# Comments in the margin of the Flory–Huggins critical point

A blend of two homopolymers fills a lattice of $M$ equal sites. An A chain occupies $N_A$ sites and a B chain $N_B$ sites, $\phi$ is the volume fraction of A, and $f$ is the free energy of mixing per site in units of $k_BT$. Volumes add on mixing, and temperature is fixed. Each comment below takes one line of the derivation, poses the question that the line leaves open, and answers it.

## Comment 1

> $$f(\phi)=\frac{\phi}{N_A}\ln\phi+\frac{1-\phi}{N_B}\ln(1-\phi)+\chi\,\phi(1-\phi)$$

**Problem 1.** Where do the two chain lengths enter, and which factor of 2 is hidden in $\chi$?

**Solution.** Take as premises that mixing leaves the chain conformations unchanged and that the number of placements of a chain is proportional to the volume open to it. Before mixing, the A chains have $\phi M$ sites; afterwards they have $M$. Each A chain therefore gains the entropy $-k_B\ln\phi$, and each B chain gains $-k_B\ln(1-\phi)$. There are $\phi M/N_A$ chains of A and $(1-\phi)M/N_B$ chains of B. Multiplying, dividing by $M$ and changing sign gives the two logarithmic terms. The lengths enter because chains, not segments, are placed independently.

For the energy, let each segment have $z$ nonbonded neighbours, drawn at random with the mean composition, and let $\epsilon_{ij}$ be the energy of an $ij$ contact. Each contact belongs to two segments, so the energy per site is

$$\frac z2\left[\phi^2\epsilon_{AA}+2\phi(1-\phi)\epsilon_{AB}+(1-\phi)^2\epsilon_{BB}\right].$$

The pure melts contribute $\frac z2[\phi\,\epsilon_{AA}+(1-\phi)\epsilon_{BB}]$. Since $\phi^2-\phi=-\phi(1-\phi)$, and likewise for B, the difference is $k_BT\chi\,\phi(1-\phi)$ with

$$\chi=\frac{z}{k_BT}\left[\epsilon_{AB}-\frac{\epsilon_{AA}+\epsilon_{BB}}2\right].$$

The factor $\frac12$ for double counting cancels the 2 of the mixed contacts. In this convention $\chi$ multiplies $\phi(1-\phi)$ without a further factor. From here on $\chi$ is taken as independent of $\phi$, $N_A$ and $N_B$.

## Comment 2

> "The blend separates when this lowers its free energy."

**Problem 2.** Turn this sentence into a condition on $\chi$ for a blend of overall composition $\phi_0$, with $0<\phi_0<1$. Interfacial energy is left out of the model.

**Solution.** Measure $f$ from its tangent at $\phi_0$:

$$D(\phi)=f(\phi)-f(\phi_0)-f'(\phi_0)(\phi-\phi_0).$$

Let the blend split into phases $\phi_1,\phi_2$ with volume shares $w_1,w_2$. Conservation of material requires $w_1\phi_1+w_2\phi_2=\phi_0$, so the linear terms cancel and the free energy changes by $w_1D(\phi_1)+w_2D(\phi_2)$.

If $D\ge0$ everywhere, no split lowers the free energy. The same sum argument covers more than two phases. If $D(\phi_1)<0$ for some $\phi_1$, take a small share $w_1$ of that phase. The other phase then lies within a distance of order $w_1$ of $\phi_0$, where $D$ is of order $w_1^2$. The change is $w_1D(\phi_1)+O(w_1^2)$, which is negative for small enough $w_1$. Hence the blend stays mixed exactly when $D\ge0$ on the whole interval.

Now separate the part with $\chi$. The function $\phi(1-\phi)$, measured from its own tangent at $\phi_0$, equals $-(\phi-\phi_0)^2$. Therefore

$$D(\phi)=D_s(\phi)-\chi(\phi-\phi_0)^2,$$

$$D_s(\phi)=\frac{\phi\ln\frac{\phi}{\phi_0}-(\phi-\phi_0)}{N_A}+\frac{(1-\phi)\ln\frac{1-\phi}{1-\phi_0}+(\phi-\phi_0)}{N_B}.$$

The blend stays mixed if and only if

$$\chi\le\chi_b(\phi_0)=\min_\phi R(\phi),\qquad R(\phi)=\frac{D_s(\phi)}{(\phi-\phi_0)^2},$$

where $R(\phi_0)$ denotes the limit $\phi\to\phi_0$. Comment 3 shows that this minimum exists. The curve $\chi_b(\phi_0)$ is the binodal.

## Comment 3

> $$f''=0\quad\Rightarrow\quad\chi_s(\phi)=\frac12\left[\frac1{N_A\phi}+\frac1{N_B(1-\phi)}\right]$$

**Problem 3.** This line defines the spinodal, which tests small fluctuations. How is it related to the full condition of Comment 2?

**Solution.** Let $s(\phi)$ be the logarithmic part of $f$. Two derivatives give $s''=1/(N_A\phi)+1/[N_B(1-\phi)]=2\chi_s$, and the term $\chi\phi(1-\phi)$ adds $-2\chi$. Thus $f''=2(\chi_s-\chi)$, which is negative for $\chi>\chi_s$.

Taylor's theorem with integral remainder, applied to $s$ about $\phi_0$, gives

$$R(\phi)=\int_0^1 2(1-t)\,\chi_s\big(\phi_0+t(\phi-\phi_0)\big)\,dt.$$

The weight $2(1-t)$ is positive and integrates to 1. So $R(\phi)$ is a weighted average of the spinodal between $\phi_0$ and $\phi$. Three consequences follow.

- At $\phi=\phi_0$ the average is $\chi_s(\phi_0)$. Hence $\chi_b(\phi_0)\le\chi_s(\phi_0)$.
- Since $\chi_s''=1/(N_A\phi^3)+1/[N_B(1-\phi)^3]>0$, the average $R$ is strictly convex too.
- As $\phi\to1$, $s'$ diverges to $+\infty$ while $D_s$ stays finite, so $R'\to+\infty$. As $\phi\to0$, $s'\to-\infty$ and $R'\to-\infty$. The minimum of $R$ therefore lies inside the interval, at a single composition $\phi^*$.

At $\chi=\chi_b$ one has $D(\phi)=(R(\phi)-\chi_b)(\phi-\phi_0)^2$. Both $D$ and $D'$ vanish at $\phi^*$. If $\phi^*\neq\phi_0$, the tangent at $\phi_0$ touches $f$ again at $\phi^*$: this is the common-tangent construction, and $\phi^*$ is the composition of the first trace of new phase.

## Comment 4

> "At the critical point $f''=0$ and $f'''=0$."

**Problem 4.** Why does the third derivative have to vanish?

**Solution.** Define the critical point as the point on the binodal where the new phase has the same composition as its parent, $\phi^*=\phi_0$. Differentiate the average of Comment 3 at $\phi=\phi_0$:

$$R'(\phi_0)=\chi_s'(\phi_0)\int_0^1 2(1-t)\,t\,dt=\frac{\chi_s'(\phi_0)}3.$$

Because $R$ is strictly convex, its minimum lies at $\phi_0$ if and only if this slope is zero. So $\phi^*=\phi_0$ means $\chi_s'(\phi_0)=0$. From $f''=2(\chi_s-\chi)$ follows $f'''=2\chi_s'$, which is the quoted second condition. The first holds because then $\chi_b=R(\phi_0)=\chi_s(\phi_0)$.

At every other composition $R'(\phi_0)\ne0$, so $R$ falls below $\chi_s(\phi_0)$ on one side and $\chi_b<\chi_s$. Binodal and spinodal thus touch at the critical point and nowhere else. The strictly convex function $\chi_s$ diverges at both ends of the interval, so it has one stationary point, its minimum. The task left is to find it.

## Comment 5

> $$\chi_c=\frac12\left(\frac1{\sqrt{N_A}}+\frac1{\sqrt{N_B}}\right)^2,\qquad \phi_c=\frac{\sqrt{N_B}}{\sqrt{N_A}+\sqrt{N_B}}$$

**Problem 5.** Obtain both results without solving $\chi_s'=0$, and state what $\chi_c$ guarantees away from $\phi_c$.

**Solution.** Write $a=N_A^{-1/2}$ and $b=N_B^{-1/2}$. Over the common denominator $\phi(1-\phi)$, the difference between $a^2/\phi+b^2/(1-\phi)$ and $(a+b)^2$ has the numerator

$$a^2(1-\phi)+b^2\phi-(a+b)^2\phi(1-\phi)=a^2(1-\phi)^2+b^2\phi^2-2ab\,\phi(1-\phi).$$

The right side is a square, so

$$2\chi_s=\frac{a^2}\phi+\frac{b^2}{1-\phi}=(a+b)^2+\frac{[a(1-\phi)-b\phi]^2}{\phi(1-\phi)}.$$

The last term is never negative and vanishes at $\phi_c=a/(a+b)$. Multiplying numerator and denominator by $\sqrt{N_AN_B}$ gives the quoted $\phi_c$, and the remainder is $\chi_c=\frac12(a+b)^2$.

The binodal value $\chi_b(\phi_0)$ is an average of $\chi_s$, so it cannot lie below $\chi_c$. For $\chi\le\chi_c$ the blend is therefore mixed at every composition. For $\chi>\chi_c$ at least the composition $\phi_c$ separates.

## Comment 6

> "For equal lengths, $\chi_cN=2$."

**Problem 6.** Which $N$ belongs in this rule when the lengths differ? What happens when B becomes very long, and when the site volume is chosen differently?

**Solution.** For $N_A=N_B=N$ the bracket in $\chi_c$ is $2/\sqrt N$, so $\chi_c=2/N$ and $\phi_c=\frac12$. For unequal lengths, keep the form $\chi_cN_{\rm eff}=2$ and solve:

$$\frac1{\sqrt{N_{\rm eff}}}=\frac12\left(\frac1{\sqrt{N_A}}+\frac1{\sqrt{N_B}}\right).$$

The inverse square roots are averaged, not the lengths. Dropping the positive term with $N_B$ shows $N_{\rm eff}<4N_A$, however long B is. In the limit $N_B\to\infty$ at fixed $N_A$, $\chi_c\to1/(2N_A)$ and $\phi_c\to1$: the short chains set the threshold, and the critical blend consists mostly of them.

If the site volume is multiplied by $\lambda$, each chain covers $N/\lambda$ sites and the free energy per site grows by $\lambda$, so $\chi$ becomes $\lambda\chi$. The formula for $\chi_c$ scales by the same $\lambda$, and $\phi_c$ is unchanged. A value of $\chi$ may be compared with $\chi_c$ when both refer to the same site volume.

The condition $\chi\le\chi_c$ can also be solved for the length of the additive. It reads $\sqrt{2\chi}\le a+b$. If $2\chi N_B>1$, this means

$$N_A\le N_{\max}=\left(\sqrt{2\chi}-\frac1{\sqrt{N_B}}\right)^{-2}.$$

If $2\chi N_B\le1$, every $N_A$ satisfies it.

## Comment 7

> "Compare $\chi$ with $\chi_c$ to see whether the additive dissolves."

**Problem 7.** A film of long polystyrene (B) contains short poly(methyl methacrylate), PMMA (A), at a volume fraction $\phi_0=$ 0.2. Treat a model blend with assumed lengths $N_A=$ 50 and $N_B=$ 500 and an assumed $\chi=$ 0.02, all for one site volume. Does the additive stay dissolved, and how short must it be to dissolve at every loading?

**Solution.** *Critical point.* Comment 5 gives $\chi_c=$ 0.0173 and $\phi_c=$ 0.760. The assumed $\chi$ exceeds $\chi_c$, so the model has a miscibility gap. The critical composition is rich in PMMA, while the film is rich in polystyrene, so the comparison with $\chi_c$ does not yet decide the question.

*Unstable range.* Setting $\chi_s(\phi)=\chi$ gives $2\chi\phi^2-(2\chi+a^2-b^2)\phi+a^2=0$, with the roots

$$\phi_\pm=\frac{2\chi+a^2-b^2\pm\sqrt{(2\chi+a^2-b^2)^2-8\chi a^2}}{4\chi}.$$

They are $\phi_-=$ 0.565 and $\phi_+=$ 0.885. The loading lies below $\phi_-$, so the film is stable against small fluctuations.

*Full condition.* The minimum of $R$ obeys $R'(\phi^*)=0$, that is

$$\left[\frac1{N_A}\ln\frac{\phi^*}{\phi_0}-\frac1{N_B}\ln\frac{1-\phi^*}{1-\phi_0}\right](\phi^*-\phi_0)=2D_s(\phi^*).$$

Besides the trivial root $\phi_0$, introduced by clearing the denominator, strict convexity leaves one root. Numerically, $1-\phi^*=$ 0.00178, and inserting $\phi^*$ in $R$ gives $\chi_b(\phi_0)$. The thresholds for this film are:

| Quantity | Value | Meaning |
|---|---|---|
| $\chi_c$ | 0.0173 | up to here, mixed at every loading |
| $\chi$ | 0.02 | assumed for the model |
| $\chi_b(\phi_0)$ | 0.0278 | up to here, mixed at this loading |
| $\chi_s(\phi_0)$ | 0.0512 | above this, unstable at this loading |

Since $\chi<\chi_b(\phi_0)$, the additive stays dissolved in the model, although $\chi>\chi_c$. At this loading $\chi$ could rise to 1.60 times $\chi_c$ before a second phase lowers the free energy. That phase would be nearly pure PMMA, with the polystyrene fraction $1-\phi^*$ found above.

The plot below shows the binodal $\chi_b$ and the spinodal $\chi_s$ against composition for $N_A=$ 50 and $N_B=$ 500, with the assumed $\chi$ and the film's loading marked. The two curves touch at the critical point, $\phi_c=$ 0.760, and separate widely towards the polystyrene-rich side. At the loading $\phi_0=$ 0.2 the line of the assumed $\chi$ runs below both curves, although it lies above their common minimum.

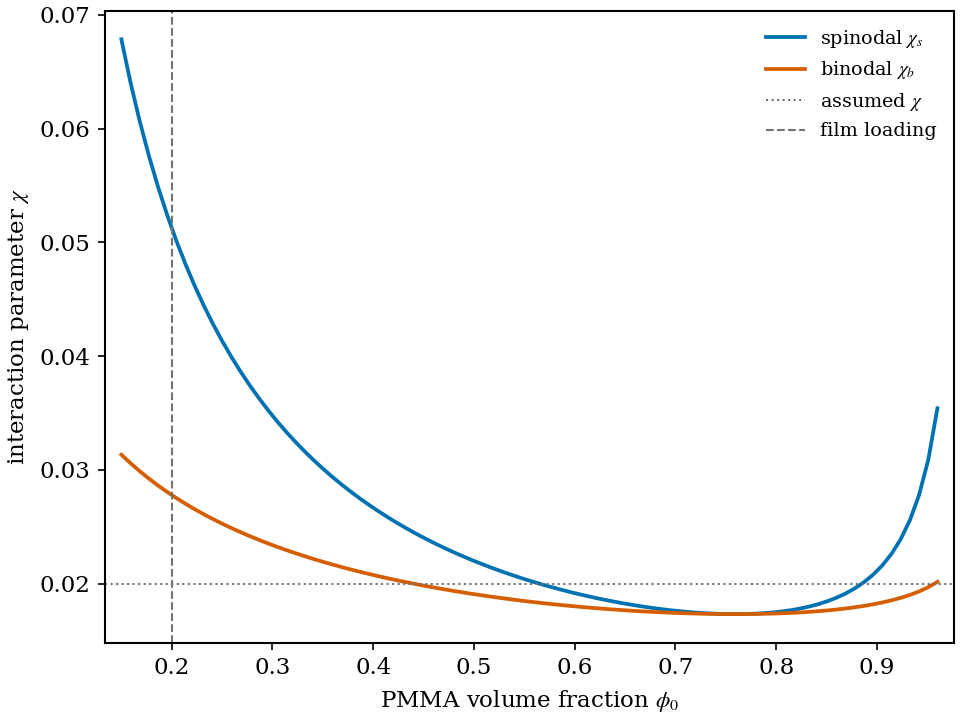

*Length for every loading.* Comment 6 gives $N_{\max}=$ 41.5, so the longest whole chain is 41 segments. With $N_A=$ 50, a region whose local PMMA fraction lies between $\phi_-$ and $\phi_+$ has $f''<0$ and is unstable, even if the film as a whole has the loading $\phi_0$. With chains no longer than $N_{\max}$, $f''\ge0$ at every composition, and this instability is absent. The critical value thus answers the question for all loadings at once; the binodal answers it for one.